# Adiabatic and non-adiabatic: two non-negative parts of the entropy production

**1. What is assumed.** There are three premises.

*Dynamics.* The system is a Markov process on a finite set of states, each unchanged by time reversal. The rate of the jump from $n$ to $m$ is $w_{mn}(\lambda)$, and $\lambda(t)$ is a prescribed, piecewise smooth control parameter. States joined by a positive rate are called linked. Links work in both directions, do not depend on $\lambda$, and connect all states. Double sums run over ordered linked pairs. The probabilities $p_m(t)$ are positive and obey

$$\dot p_m=\sum_n J_{mn},\qquad J_{mn}=w_{mn}p_n-w_{nm}p_m. \tag{1}$$

*Heat.* There is one bath, at temperature $T$, and heat is counted positive when it enters the bath. The jump $n\to m$ releases the heat

$$q_{mn}=k_BT\ln\frac{w_{mn}}{w_{nm}}. \tag{2}$$

This is local detailed balance. The heat $Q$ of a trajectory is the sum over its jumps, and $\langle\cdot\rangle$ averages over trajectories.

*Entropy.* The system's entropy is $S=-k_B\sum_m p_m\ln p_m$.

**2. What "stationary" means while the parameter moves.** Freeze $\lambda$ at its present value. By the Perron–Frobenius theorem the frozen dynamics has a unique normalised stationary distribution $p^{\rm st}(\lambda)$, which is positive and to which every initial distribution relaxes. With the escape rate $\Gamma_m=\sum_n w_{nm}$, stationarity reads

$$\sum_n w_{mn}p_n^{\rm st}=\Gamma_m p_m^{\rm st}. \tag{3}$$

This balances the total inflow and outflow of each state and allows currents around loops. For comparing the actual distribution with this reference, define

$$\phi_m=-\ln p_m^{\rm st},\qquad r_m=\frac{p_m}{p_m^{\rm st}}.$$

**3. Where the factors of one half come from.** Let $B_{mn}=-B_{nm}$, and let $f_m$ be any function of the state. Exchanging the names $m$ and $n$ in half of the terms gives

$$\frac12\sum_{m,n}J_{mn}B_{mn}=\sum_{m,n}w_{mn}p_nB_{mn},\qquad 
\sum_m\dot p_mf_m=\frac12\sum_{m,n}J_{mn}(f_m-f_n). \tag{4}$$

The second identity uses (1) and $J_{mn}=-J_{nm}$.

**4. The total entropy production.** Normalisation gives $\sum_m\dot p_m=0$, so $\dot S=-k_B\sum_m\dot p_m\ln p_m$. Jumps $n\to m$ occur with mean frequency $w_{mn}p_n$, so $\langle\dot Q\rangle=\sum_{m,n}w_{mn}p_nq_{mn}$. By (4),

$$\dot S=\frac{k_B}{2}\sum_{m,n}J_{mn}\ln\frac{p_n}{p_m},\qquad 
\langle\dot Q\rangle=\frac{k_BT}{2}\sum_{m,n}J_{mn}\ln\frac{w_{mn}}{w_{nm}}.$$

The entropy of system and bath together therefore grows at the rate

$$\sigma=\dot S+\frac{\langle\dot Q\rangle}{T}=\frac{k_B}{2}\sum_{m,n}J_{mn}\ln\frac{w_{mn}p_n}{w_{nm}p_m}. \tag{5}$$

**5. The split is a substitution.** Put $p_m=r_mp_m^{\rm st}$ inside the logarithm:

$$\ln\frac{w_{mn}p_n}{w_{nm}p_m}=A_{mn}+\ln\frac{r_n}{r_m},\qquad A_{mn}=\ln\frac{w_{mn}p_n^{\rm st}}{w_{nm}p_m^{\rm st}}.$$

Then $\sigma=\sigma_a+\sigma_{na}$, with the adiabatic part

$$\sigma_a=\frac{k_B}{2}\sum_{m,n}J_{mn}\ln\frac{w_{mn}p_n^{\rm st}}{w_{nm}p_m^{\rm st}} \tag{6}$$

and the non-adiabatic part

$$\sigma_{na}=\frac{k_B}{2}\sum_{m,n}J_{mn}\ln\frac{r_n}{r_m}=-k_B\sum_m\dot p_m\ln\frac{p_m}{p_m^{\rm st}}. \tag{7}$$

The last step is (4) with $f_m=\ln r_m$. In (6) the current is the actual one, while the logarithm belongs to the stationary state. "Adiabatic" here names the part that remains when $p=p^{\rm st}(\lambda)$.

**6. Why the non-adiabatic part is non-negative.** The proof uses $-\ln z\ge1-z$ for $z>0$, with equality if and only if $z=1$. Apply the first identity of (4) to (7), and take $z=r_m/r_n$:

$$\frac{\sigma_{na}}{k_B}=-\sum_{m,n}w_{mn}p_n\ln\frac{r_m}{r_n}\ \ge\ \sum_{m,n}w_{mn}p_n-\sum_m r_m\sum_n w_{mn}p_n^{\rm st}.$$

The first sum on the right is $\sum_n\Gamma_np_n$. By (3) the second is $\sum_m r_m\Gamma_mp_m^{\rm st}=\sum_m\Gamma_mp_m$. They cancel, so $\sigma_{na}\ge0$.

Equality requires $r_m=r_n$ on every link. Since the links connect all states, $r$ is then constant, and normalisation makes it 1. Thus $\sigma_{na}$ vanishes if and only if $p=p^{\rm st}$.

**7. Why the adiabatic part is non-negative.** Since $A_{mn}$ is antisymmetric, (4) applies to (6) as well. Take $z=e^{-A_{mn}}$, for which $w_{mn}p_nz=r_nw_{nm}p_m^{\rm st}$:

$$\frac{\sigma_a}{k_B}=\sum_{m,n}w_{mn}p_nA_{mn}\ \ge\ \sum_{m,n}w_{mn}p_n-\sum_n r_n\sum_m w_{nm}p_m^{\rm st}.$$

By (3) the last sum is again $\sum_n\Gamma_np_n$, so $\sigma_a\ge0$. Equality holds if and only if $A_{mn}=0$ on every link, which is detailed balance in the stationary state. Neither proof restricts the speed of the protocol, and neither uses (2).

**8. From the two signs to a statement about heat.** The definition of $A_{mn}$ splits the heat (2) of each jump:

$$q_{mn}=k_BT\,A_{mn}-k_BT(\phi_m-\phi_n).$$

Summed along a trajectory, the first term defines the housekeeping heat $Q_{\rm hk}$, and the second the excess heat $Q_{\rm ex}=Q-Q_{\rm hk}$. Averaging with (4) gives

$$\langle\dot Q_{\rm hk}\rangle=T\sigma_a,\qquad \langle\dot Q_{\rm ex}\rangle=-k_BT\sum_m\dot p_m\phi_m. \tag{8}$$

Inserting $\ln r_m=\ln p_m+\phi_m$ into (7) yields $\sigma_{na}=\dot S+\langle\dot Q_{\rm ex}\rangle/T$. Integration over the protocol gives the Hatano–Sasa inequality:

$$T\Delta S+\langle Q_{\rm ex}\rangle=T\int\sigma_{na}\,dt\ge0,\qquad\text{so}\qquad \boxed{T\Delta S\ge-\langle Q_{\rm ex}\rangle}. \tag{9}$$

Because $\langle Q_{\rm hk}\rangle\ge0$, this implies the Clausius inequality $T\Delta S\ge-\langle Q\rangle$, and the two coincide under detailed balance. In a stationary state with currents, $\langle Q\rangle$ grows in proportion to the waiting time while $\langle Q_{\rm ex}\rangle$ stays fixed. Waiting therefore weakens the Clausius bound and leaves (9) unchanged.

If $Q_{\rm ex}$ is defined directly as the sum of the terms $-k_BT(\phi_m-\phi_n)$, then (9) follows from the dynamics without (2). Premise (2) is what identifies the rest of the mean heat with $T\int\sigma_a\,dt$.

**9. What a sudden switch costs.** Define the relative entropy $H(p\,\|\,p^{\rm st})=\sum_mp_m\ln r_m$. Its time derivative is $\sum_m\dot p_m\ln r_m+\dot\lambda\sum_mp_m\partial_\lambda\phi_m$, so

$$\sigma_{na}=-k_B\dot H+k_B\dot\lambda\sum_mp_m\,\partial_\lambda\phi_m.$$

Start in the stationary state of $\lambda_i$ and switch to $\lambda_f$ at $t=0$. The distribution is continuous across the switch. Afterwards $\dot\lambda=0$ and $H$ relaxes to zero, so

$$\int_0^\infty\sigma_{na}\,dt=k_B\,H\big(p^{\rm st}(\lambda_i)\,\|\,p^{\rm st}(\lambda_f)\big). \tag{10}$$

**10. From jumps to diffusion.** Consider a coordinate $y$ with drift velocity $a(y)$ and constant diffusion coefficient $D$. It lives on a ring, or on a line with a confining drift and smooth densities that decay fast enough for boundary terms to vanish. Place states a distance $h$ apart, with probabilities $h\,p(y)$. On the link centred at $y$, choose the rates to the right and to the left as

$$w_\pm=\frac{D}{h^2}\exp\left(\pm\frac{h\,a(y)}{2D}\right),\qquad \ln\frac{w_+}{w_-}=\frac{h\,a}{D}.$$

As $h\to0$ the current on the link becomes

$$h\left[w_+p(y-h/2)-w_-p(y+h/2)\right]\to j=ap-D\,\partial_yp,$$

and (1) becomes the Fokker–Planck equation $\partial_tp=-\partial_yj$. The spacing adds constants to $S$ and $\phi$ that drop out of differences.

Define the local mean velocity $u=j/p$. To first order in $h$, the logarithm in (5) is $hu/D$ and $A_{mn}$ is $hu^{\rm st}/D$. Summing over links gives

$$\sigma_a=\frac{k_B}{D}\int p\,u\,u^{\rm st}dy,\qquad \sigma_{na}=\frac{k_B}{D}\int p\,u\,(u-u^{\rm st})\,dy.$$

Since $u-u^{\rm st}=-D\,\partial_y\ln r$,

$$\int p\,u^{\rm st}(u-u^{\rm st})\,dy=-D\int j^{\rm st}\,\partial_yr\,dy=0.$$

The integral vanishes on the ring because $j^{\rm st}$ is constant and $r$ is periodic, and on the line because $j^{\rm st}=0$. Subtracting it from both expressions turns them into squares:

$$\sigma_a=\frac{k_B}{D}\int p\,(u^{\rm st})^2dy,\qquad \sigma_{na}=\frac{k_B}{D}\int p\,(u-u^{\rm st})^2dy. \tag{11}$$

**11. In which coordinate a dragged bead is stationary.** An overdamped bead at position $x$, with friction coefficient $\gamma$, sits in a liquid at rest. A harmonic optical trap of stiffness $\kappa$ and centre $X(t)$ exerts the force $F=-\kappa(x-X)$ and moves at speed $v=\dot X$. The drift of $x$ is $F/\gamma$, and the Einstein relation gives $D=k_BT/\gamma$.

To make $v$ the control parameter, use $y=x-X$. This shift leaves $S$ unchanged. With $\tau=\gamma/\kappa$ the drift of $y$ is $a=-y/\tau-v$, and

$$p^{\rm st}(y)=\sqrt{\frac{\kappa}{2\pi k_BT}}\;\exp\left[-\frac{\kappa(y+v\tau)^2}{2k_BT}\right],\qquad j^{\rm st}=0. \tag{12}$$

On average the bead lags a distance $v\tau$ behind the centre. Since $u^{\rm st}=0$, (11) gives $\sigma_a=0$ for the process $y$, at any speed.

**12. Where the heat of steady dragging has gone.** A step $h$ through the liquid releases the heat $Fh$, so (2) holds for $x$. For $y$, the right side of (2) equals $\gamma ah=(F-\gamma v)h$, which is not that heat when $v\neq0$. By comment 8, inequality (9) still holds with $Q_{\rm ex}$ defined through $\phi$, but $Q$ has to be computed from the laboratory current $j+vp$, where $j$ is the current of $y$.

From (12), $k_BT\,\partial_y\phi=\gamma v-F$. Using this in (8), after an integration by parts, gives the second of the two rates

$$\langle\dot Q\rangle=\int F\,(j+vp)\,dy,\qquad \langle\dot Q_{\rm ex}\rangle=\int(F-\gamma v)\,j\,dy.$$

Let $\mu=\langle y\rangle$. Then $\dot\mu=\int j\,dy=\langle F\rangle/\gamma-v$, and the difference $Q_{\rm drag}=Q-Q_{\rm ex}$ obeys

$$\langle\dot Q_{\rm drag}\rangle=v\langle F\rangle+\gamma v\dot\mu=\gamma v^2+2\gamma v\dot\mu. \tag{13}$$

For the bead, $Q_{\rm drag}$ takes the place of the housekeeping heat: in a stationary state its mean is the whole mean heat, released at the rate $\gamma v^2$. Its mean rate differs from $T\sigma_a$, so comment 7 does not fix its sign.

**13. Switching the speed.** Start in the stationary state at speed $v_i$, switch to $v_f$ at $t=0$, and write $\Delta v=v_f-v_i$. A Gaussian of variance $k_BT/\kappa$ and mean $\mu$ carries the current $j=-(\mu/\tau+v_f)\,p$. It solves the Fokker–Planck equation if $\dot\mu=-\mu/\tau-v_f$. With $\mu(0)=-v_i\tau$,

$$\mu=-v_f\tau+\Delta v\,\tau e^{-t/\tau},\qquad u=\dot\mu=-\Delta v\,e^{-t/\tau}.$$

The density moves without changing shape, so $\dot S=0$. Equations (11) and (13) then give

$$T\sigma_{na}=\langle\dot Q_{\rm ex}\rangle=\gamma\,\Delta v^2e^{-2t/\tau},\qquad 
\langle\dot Q_{\rm drag}\rangle=\gamma v_f^2-2\gamma v_f\Delta v\,e^{-t/\tau}.$$

Their sum is $\langle\dot Q\rangle=\gamma(v_f-\Delta v\,e^{-t/\tau})^2\ge0$. Over the whole relaxation,

$$\langle Q_{\rm ex}\rangle=\tfrac12\gamma\tau\,\Delta v^2\ge0=-T\Delta S. \tag{14}$$

This agrees with (10), because two Gaussians of variance $k_BT/\kappa$ whose means differ by $\tau\Delta v$ have $H=\kappa\tau^2\Delta v^2/(2k_BT)$.

Subtracting the stationary heat rate from the actual one defines a different quantity:

$$Q_{\rm sub}=\int_0^\infty\left(\langle\dot Q\rangle-\gamma v_f^2\right)dt=\gamma\tau\,\Delta v\left(\tfrac12\Delta v-2v_f\right). \tag{15}$$

For $0\le v_i<v_f$ it is negative while $\Delta S=0$, so it cannot replace $\langle Q_{\rm ex}\rangle$ in (9).

**14. Numerical illustration.** Take a model bead at 300 K, with an assumed friction coefficient of 2 × 10⁻⁸ kg/s and an assumed trap stiffness of 2 × 10⁻⁶ N/m. The speed is switched between $v_1$ = 2 µm/s and $v_2$ = 8 µm/s. The relaxation time is 10 ms, the standard deviation of the position is 45.5 nm, and the two stationary lags are 20 nm and 80 nm.

| Quantity, divided by $k_BT$ | $v_1\to v_2$ | $v_2\to v_1$ |
|---|---|---|
| Stationary heat rate before the switch (s⁻¹) | 19.3 | 309 |
| $\langle\dot Q_{\rm ex}\rangle$ just after the switch (s⁻¹) | 174 | 174 |
| $\langle\dot Q_{\rm drag}\rangle$ just after the switch (s⁻¹) | −155 | 135 |
| $\langle Q_{\rm ex}\rangle$, from (14) | 0.869 | 0.869 |
| $Q_{\rm sub}$, from (15) | −3.77 | 2.03 |

Just after the speed is raised, the drag term $\gamma v_f(2v_i-v_f)$ is negative, because $v_2>2v_1$. The quantity $Q_{\rm sub}$ changes sign with the direction of the switch. The excess heat is 3.60 × 10⁻²¹ J in both directions, so each switch satisfies $T\Delta S\ge-\langle Q_{\rm ex}\rangle$ with $\Delta S=0$ and a non-adiabatic entropy production of 0.869 $k_B$.

The excess rate $\langle\dot Q_{\rm ex}\rangle$ and the drag rate $\langle\dot Q_{\rm drag}\rangle$ are compared in the figure with their sum $\langle\dot Q\rangle$, for the same bead after the switch from 2 to 8 µm/s. The excess rate, which equals $T\sigma_{na}$, stays positive and decays to zero with the time constant $\tau/2$. The drag rate is negative for the first 4.1 ms and then joins the total, which is positive throughout, in approaching the stationary rate $\gamma v_2^2$.

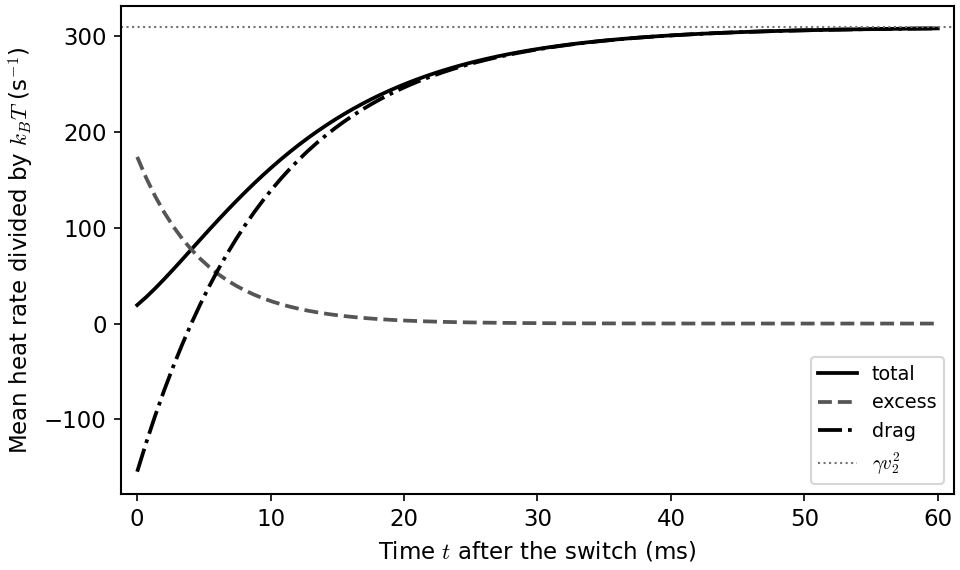

